# At which angles do grating orders emerge in a fluorescence scan, and why would the fluorescence notice?

I want to record X-ray fluorescence from an array of Si fins of 40 nm pitch at 1.9 keV, scanning the grazing angle $\theta$ at a fixed azimuth $\phi$ measured from the fins. At which angles does a diffraction order start to propagate above the sample, and can I get them without a small-angle approximation? My detector counts fluorescence and sees none of the diffracted beams, so why should its signal do anything special at those angles?

---

## Answer

For wavelength $\lambda$ and pitch $p$, order $m$ leaves at the grazing angle $\alpha_m$ given by

$$\sin^2\alpha_m=\sin^2\theta-2m\frac{\lambda}{p}\cos\theta\sin\phi-\left(m\frac{\lambda}{p}\right)^2 .$$

The order emerges where the right side passes through zero, and the fluorescence can have a square-root feature there. Problems 1 and 2 give the geometry, Problems 3 to 5 give the fluorescence, and Problem 6 treats your fins.

**Conventions.** The lines run along $y$ and repeat along $x$ without end. Their tops lie at $z=0$, with vacuum at $z>0$. The time dependence is $e^{-i\omega t}$, and $k=2\pi/\lambda$. The incident plane wave has unit amplitude and the wave vector

$$(k_x,k_y,k_z)=k\,(\cos\theta\sin\phi,\ \cos\theta\cos\phi,\ -\sin\theta),$$

with $0<\theta<\pi/2$ and $|\phi|<\pi/2$. At $\phi=0$ the plane of incidence contains the lines. Order $m$ is the wave that has gained $2\pi m/p$ along $+x$. I write $g=\lambda/p$.

### Problem 1. The exit angle

*Find the normal wave number of each order above the grating, and from it the exit angle.*

**Solution.** The structure does not depend on $y$, so $k_y$ is conserved. A shift by $p$ along $x$ leaves the structure unchanged and multiplies the incident wave by $e^{ik_xp}$. By linearity the whole field takes the same factor. It is therefore a plane-wave factor times a periodic function of $x$, which has a Fourier series:

$$\psi=e^{i(k_xx+k_yy)}\sum_n\psi_n(z)\,e^{2\pi inx/p}.$$

In vacuum $\nabla^2\psi+k^2\psi=0$, so each coefficient obeys $\psi_n''+k^2f_n\psi_n=0$ with

$$f_n=1-(\cos\theta\sin\phi+ng)^2-\cos^2\theta\cos^2\phi .$$

Expanding the square and using $\sin^2\phi+\cos^2\phi=1$ gives

$$f_n=\sin^2\theta-2ng\cos\theta\sin\phi-n^2g^2. \tag{1}$$

The scattered waves must travel upward or decay upward, so

$$\psi_n=\delta_{n0}\,e^{-iks_0z}+r_n\,e^{iks_nz},\qquad s_n=\begin{cases}\sqrt{f_n}, & f_n\ge0,\\ i\sqrt{-f_n}, & f_n<0,\end{cases} \tag{2}$$

where $s_0=\sin\theta$ and the $r_n$ are the reflection amplitudes.

For $f_m>0$, order $m$ is a plane wave whose wave vector has length $k$ and normal component $ks_m$. Hence $\sin^2\alpha_m=f_m$, which is the formula at the top. For $f_m<0$ the order is evanescent, with a decay length $1/(k\sqrt{-f_m})$ that diverges as $f_m\to0$.

No property of the material has entered. Each Cartesian component of the electric field obeys the same vacuum equation, so (1) holds for either polarisation. Reversing the sign convention for either $m$ or $\phi$ reverses the sign of its middle term.

### Problem 2. The emergence angles

*Put $u=mg$, with $0<|u|<1$. Solve $f_m=0$ for a scan of $\theta$ and for a scan of $\phi$, and find on which side the order propagates.*

**Solution.** The condition is a quadratic in $\cos\theta$:

$$\cos^2\theta+2u\sin\phi\cos\theta+u^2-1=0 .$$

The product of its roots is $u^2-1<0$, so one root is positive and the other negative. The positive one gives the emergence angle $\theta_m$:

$$\cos\theta_m=-u\sin\phi+\sqrt{1-u^2\cos^2\phi}. \tag{3}$$

At $\theta=\pi/2$ we have $f_m=1-u^2>0$, and at $\theta=0$ we have $f_m=-u(u+2\sin\phi)$. A threshold therefore lies inside the scan if and only if

$$u\,(u+2\sin\phi)>0. \tag{4}$$

The order is then evanescent below $\theta_m$ and propagates above it. If (4) fails, the order propagates at every $\theta>0$.

Differentiating (1) gives $\partial f_m/\partial\theta=2\sin\theta\,(\cos\theta+u\sin\phi)$. With (3), and with $\Delta\theta=\theta-\theta_m$ in radians, this means

$$f_m=D_m\,\Delta\theta+O(\Delta\theta^2),\qquad D_m=2\sin\theta_m\sqrt{1-u^2\cos^2\phi}>0. \tag{5}$$

At fixed $\theta$ the condition is linear in $\sin\phi$:

$$\sin\phi_m=\frac{\sin^2\theta-u^2}{2u\cos\theta}, \tag{6}$$

provided the right side is less than 1 in magnitude. Since $\partial f_m/\partial\phi=-2u\cos\theta\cos\phi$, raising $\phi$ opens negative orders and closes positive ones.

At $\phi=0$, orders $m$ and $-m$ emerge together, at $\sin\theta_m=|m|\lambda/p$. A nonzero azimuth splits the pair. While both thresholds exist, (3) gives

$$\cos\theta_m\cos\theta_{-m}=1-u^2,\qquad \cos\theta_{-m}-\cos\theta_m=2u\sin\phi .$$

The first relation yields the pitch from the two angles without knowledge of the azimuth. The second then yields the azimuth.

### Problem 3. The field on the fins

*Take rectangular fins of width $w=\eta p$ and height $H$ on a semi-infinite substrate. Fins and substrate have the same susceptibility $\chi$, with $\operatorname{Im}\chi>0$, and the gaps are empty. Use the scalar equation $\nabla^2\psi+k^2(1+\chi)\psi=0$ in the material, and keep the orders $|n|\le N$. Find the amplitudes $a_n=\psi_n(0)$.*

**Solution.** Collect the $\psi_n$ in a column $\boldsymbol\psi$ and centre a fin on $x=0$. In the layer $-H<z<0$ the wave equation becomes

$$\boldsymbol\psi''=-k^2M\boldsymbol\psi,\qquad M_{nl}=f_n\delta_{nl}+\chi\,\frac{\sin[\pi(n-l)\eta]}{\pi(n-l)} .$$

The fraction is the Fourier coefficient of the fin profile, and equals $\eta$ for $n=l$.

In the substrate, $\psi_n=t_n\,e^{-ik\sigma_n(z+H)}$ with $\sigma_n=\sqrt{f_n+\chi}$. The root with positive real and imaginary parts makes the wave decay downward. With $K=\operatorname{diag}(\sigma_n)$, the values at $z=-H$ are $\boldsymbol\psi=\mathbf t$ and $\boldsymbol\psi'=-ikK\mathbf t$. Both are continuous at each interface.

Define the matrices

$$C=\cos\big(kH\sqrt M\big),\qquad W=\frac{\sin\big(kH\sqrt M\big)}{\sqrt M}$$

by their power series, which contain whole powers of $M$ and converge for every $M$. Integrating across the layer gives

$$\mathbf a=(C-iWK)\,\mathbf t,\qquad \boldsymbol\psi'(0)=-k\,(MW+iCK)\,\mathbf t .$$

Eliminating $\mathbf t$ leaves

$$\boldsymbol\psi'(0)=-ik\Lambda\mathbf a,\qquad \Lambda=(CK-iMW)(C-iWK)^{-1}.$$

On the vacuum side, (2) gives $a_n=\delta_{n0}+r_n$ and $\boldsymbol\psi'(0)=ik(S\mathbf a-2s_0\mathbf e_0)$. Here $S=\operatorname{diag}(s_n)$, and $\mathbf e_n$ is the unit column of order $n$. Equating the two derivatives gives

$$(S+\Lambda)\,\mathbf a=2s_0\,\mathbf e_0,\qquad \mathbf a=2s_0\,G\,\mathbf e_0,\qquad G=(S+\Lambda)^{-1}. \tag{7}$$

Problem 4 shows that both inverses exist.

### Problem 4. The fluorescence yield

*Assume that the beam excites a fluorescence line and fills a fixed viewed area. Assume also that each photon absorbed, in a fin or in the substrate, produces a count with the same probability. Express the signal through the $r_n$.*

**Solution.** In units of the incident intensity, the energy flux is $\mathbf j=\operatorname{Im}(\psi^*\nabla\psi)/k$. The wave equation gives $\nabla\cdot\mathbf j=-k\operatorname{Im}\chi\,|\psi|^2$. The signal is thus proportional to the absorbed power per unit area,

$$Y=k\int_{-\infty}^0\big\langle\operatorname{Im}\chi\,|\psi|^2\big\rangle\,dz,$$

where the brackets average over a period and $\chi$ is zero in the gaps.

The lateral flux cancels over a period, and the field vanishes deep in the substrate. So $Y$ equals the downward flux at $z=0$:

$$Y=-\frac1k\operatorname{Im}\big(\boldsymbol\psi^\dagger\boldsymbol\psi'\big)_{z=0}=\operatorname{Re}\big(\mathbf a^\dagger\Lambda\mathbf a\big).$$

Insert $\Lambda\mathbf a=2s_0\mathbf e_0-S\mathbf a$ from (7), together with $a_0=1+r_0$:

$$Y=\sin\theta-\sum_n\operatorname{Re}(s_n)\,|r_n|^2. \tag{8}$$

The fluorescence measures the incident power minus the power in all propagating orders. This is how a detector that sees no diffracted beam responds to diffraction.

The substrate alone contributes $\sum_n\operatorname{Re}(\sigma_n)|t_n|^2$ to $Y$, so $Y>0$ for any solution with $\mathbf t\ne0$. If $C-iWK$ sent such a $\mathbf t$ to zero, the field at $z=0$ would vanish and give $Y=0$. If $S+\Lambda$ sent a nonzero $\mathbf a$ to zero, we would have $Y=-\sum_n\operatorname{Re}(s_n)|a_n|^2\le0$. Both cases contradict $Y>0$, so both matrices are invertible.

### Problem 5. The threshold feature

*Let a single order $m$, with $0<|m|\le N$, reach threshold at $\theta_m$. Find the leading change of $Y$ on both sides.*

**Solution.** The matrices $C$ and $W$ are smooth in $\theta$. So is $K$, because absorption keeps $f_n+\chi$ in the upper half-plane, away from the branch point of the root. Hence $\Lambda$ is smooth, and so are the $s_n$ with $n\ne m$. All of these change by $O(\Delta\theta)$.

By (2) and (5), however, $s_m$ is of order $|\Delta\theta|^{1/2}$. The leading change of $S+\Lambda$ is therefore $s_m\mathbf e_m\mathbf e_m^{\mathsf T}$. The first-order change of the inverse is $-s_m\,G\,\mathbf e_m\mathbf e_m^{\mathsf T}G$. Since $a_m=r_m$, the amplitudes change by

$$\delta r_n=-s_m\,G_{nm}\,r_m+O(\Delta\theta),$$

with $G$ and $r_m$ taken at threshold. Putting this into (8) gives

$$Y=Y_c+\operatorname{Re}(Bs_m)+O(\Delta\theta),$$

$$B=-|r_m|^2+2r_m\sum_{n\ne m}\operatorname{Re}(s_n)\,r_n^*\,G_{nm}, \tag{9}$$

where $Y_c$ and all quantities in $B$ are threshold values. The first term of $B$ describes the power carried off by the new order. The second describes the readjustment of the orders that already propagate.

Because $s_m$ is real above the threshold and imaginary below it,

$$Y-Y_c=O(\Delta\theta)+\sqrt{D_m|\Delta\theta|}\times\begin{cases}\operatorname{Re}B, & \theta>\theta_m,\\ -\operatorname{Im}B, & \theta<\theta_m.\end{cases} \tag{10}$$

The yield is continuous, but its slope diverges on each side whose coefficient is nonzero. Coefficients of equal sign make a cusp, and coefficients of opposite sign make a shoulder with a vertical tangent.

If $r_m$ vanishes at threshold, then $B=0$ and the square-root term is absent. Thus $f_m=0$ fixes where a feature can appear, while the shape and the optical constants of the fins fix its strength.

### Problem 6. Si fins of 40 nm pitch at 1.9 keV

*(a) Find the emergence angles of orders $\pm1$ and $\pm2$ at azimuths of 0°, 0.2° and 0.5°.*

*(b) Find the exit angles of orders $\pm1$ at a grazing angle of 1.5° and an azimuth of 0.2°. Find also where orders $-1$ and $-2$ open in an azimuth scan at a grazing angle of 0.8°.*

*(c) Evaluate the fluorescence feature of order $+1$ at an azimuth of 0.2° for a model fin.*

**Solution.** (a) For photon energy $E$, the wavelength is $\lambda=hc/E$ = 0.6525 nm, so $g$ = 0.01631. Equation (3) gives these values of $\theta_m$:

| Order $m$ | $\phi$ = 0° | $\phi$ = 0.2° | $\phi$ = 0.5° |
|---|---|---|---|
| $-2$ | 1.870° | 1.658° | 1.275° |
| $-1$ | 0.935° | 0.707° | no threshold |
| $+1$ | 0.935° | 1.117° | 1.345° |
| $+2$ | 1.870° | 2.060° | 2.316° |

By (4), order $-1$ loses its threshold once $\sin\phi\ge g/2$, that is, from an azimuth of 0.467° onward. In the last column it therefore propagates at every grazing angle.

The plot below follows the emergence angles (3) as the azimuth grows, at the fixed pitch of 40 nm and photon energy of 1.9 keV; each order propagates above its curve. The pairs $\pm m$ start together at $\phi=0$ and then split, with the positive orders moving to larger grazing angles. The curves of orders $-1$ and $-2$ reach zero at azimuths of 0.467° and 0.935°, beyond which these orders have no threshold and are drawn at zero.

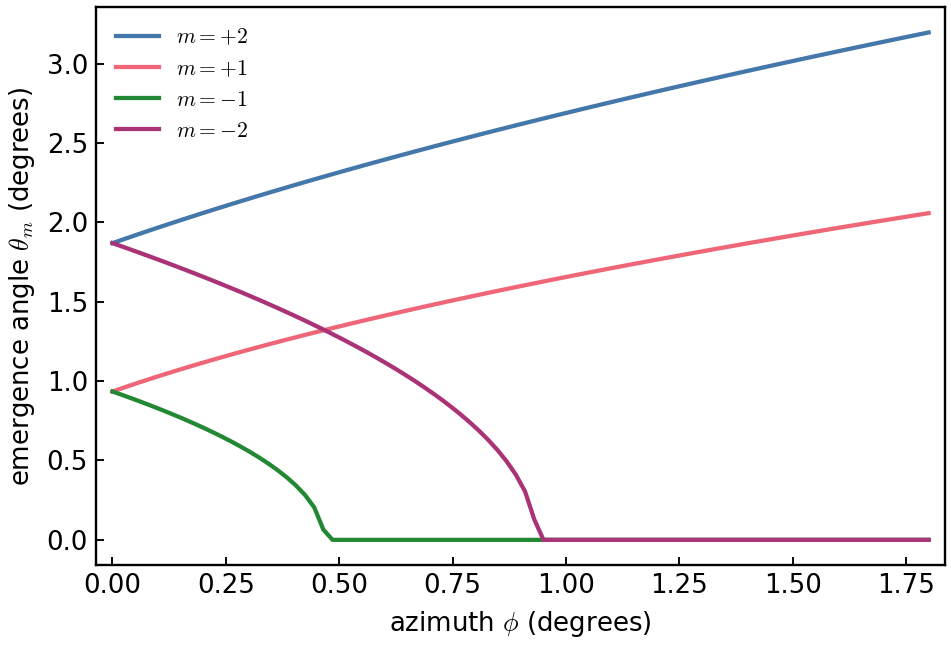

(b) Equation (1) gives $\alpha_{+1}$ = 1.001° and $\alpha_{-1}$ = 1.323°. In the azimuth scan, (6) shows that order $-1$ opens at $\phi$ = 0.125° and order $-2$ at $\phi$ = 0.764°.

(c) Take as assumed model parameters a width of 10 nm, a height of 30 nm, $\operatorname{Re}\chi$ = −0.0002 and $\operatorname{Im}\chi$ = 0.00008, and keep orders up to $N=3$.

From (1), $f_1-f_n=(n-1)\,g\,[2\cos\theta\sin\phi+(n+1)g]$. At this azimuth $0<2\cos\theta\sin\phi<g$, so the bracket vanishes for no integer $n$. Order $+1$ thus reaches threshold alone, as Problem 5 requires.

At $\theta_1$ = 1.117°, equations (5) and (7) to (9) give

| Quantity | Value |
|---|---|
| $D_1$ | 0.0390 |
| $Y_c$ | 0.0186 |
| $\lvert r_1\rvert^2$ | 0.0687 |
| $\operatorname{Re}B$ | −0.0772 |
| $\operatorname{Im}B$ | 0.00117 |

With the angular offset expressed in degrees, (10) becomes

$$\frac{Y}{Y_c}=1+\gamma_\pm\sqrt{\frac{|\Delta\theta|}{1^\circ}}+O(\Delta\theta),$$

where $\gamma_+$ = −0.108 applies above the threshold and $\gamma_-$ = −0.0016 below it. Repeating the calculation with $N=4$ gives −0.108 and −0.0017.

Since $\gamma_+$ is negative, the model's fluorescence falls with a vertical tangent as order $+1$ begins to carry power away. The coefficients $\gamma_\pm$ belong to the assumed fin. The position of the feature, 1.117°, follows from the pitch, the photon energy and the azimuth alone.